# Why a fading wave should be calculated from the bottom up

Some electromagnetic waves do not travel into a material; they fade with depth. Following one through a computer model of eight indium oxide layers, 400 nm in all, can succeed or fail depending on where the calculation starts.

The equations allow a fading wave and a growing one. Start at the surface, and the tiniest rounding error adds a trace of the growing wave. In panel (b), the black squares show that trace. Below the depth where the lines cross, the error is larger than the field.

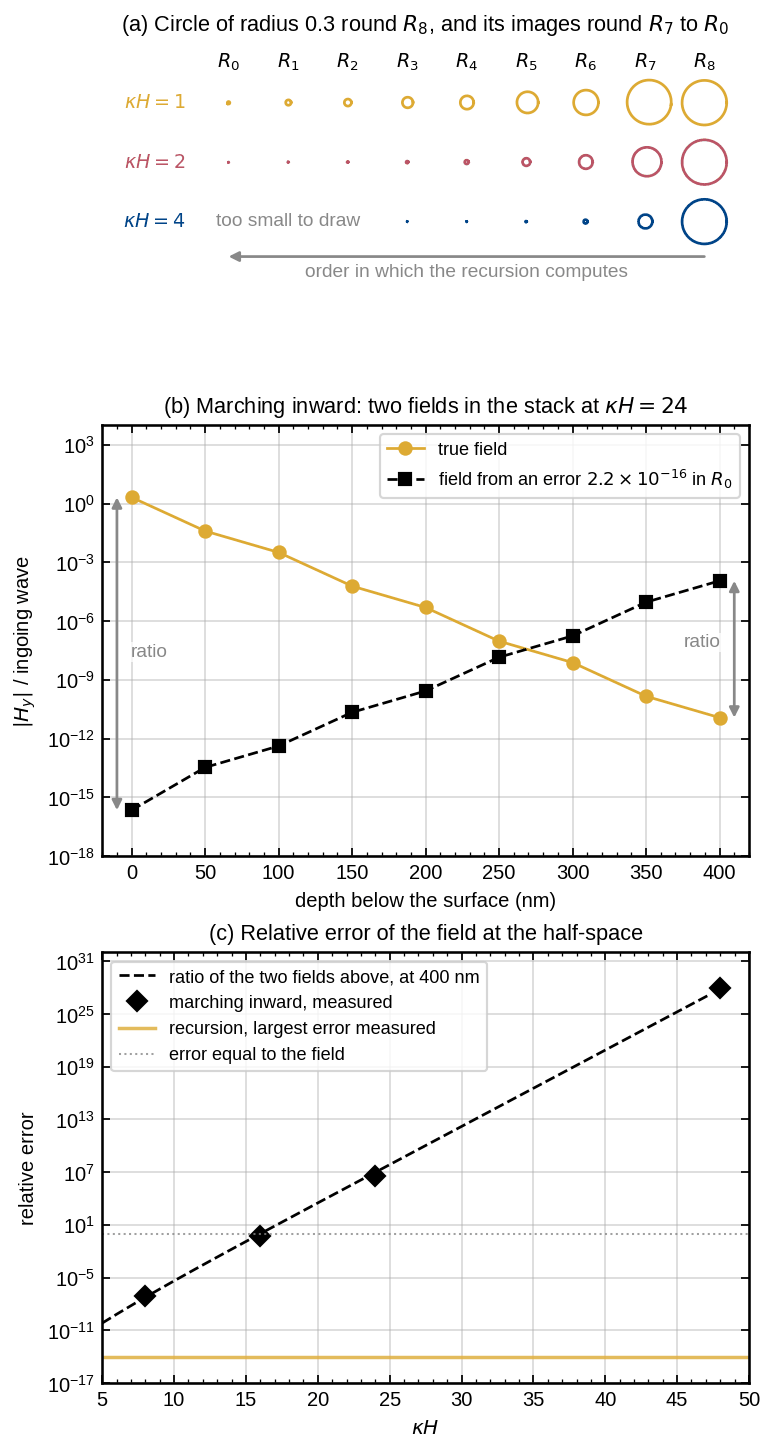

The arrows give the damage. At the surface the error lies 16 powers of ten below the field; at the bottom it lies 7 above. Relative to the field, it has grown by 23 powers of ten.

Now start at the bottom. At each boundary, calculate only $R$, the returning wave divided by the ingoing one. A mistake in $R$ matters one layer higher only after the wave has crossed that layer down and back, fading both ways. Follow any row of panel (a) from right to left: a deliberately huge mistake, the circle, shrinks away. Once every $R$ is known, the field follows layer by layer, with no growing wave let in.

The fading that ruins one calculation protects the other.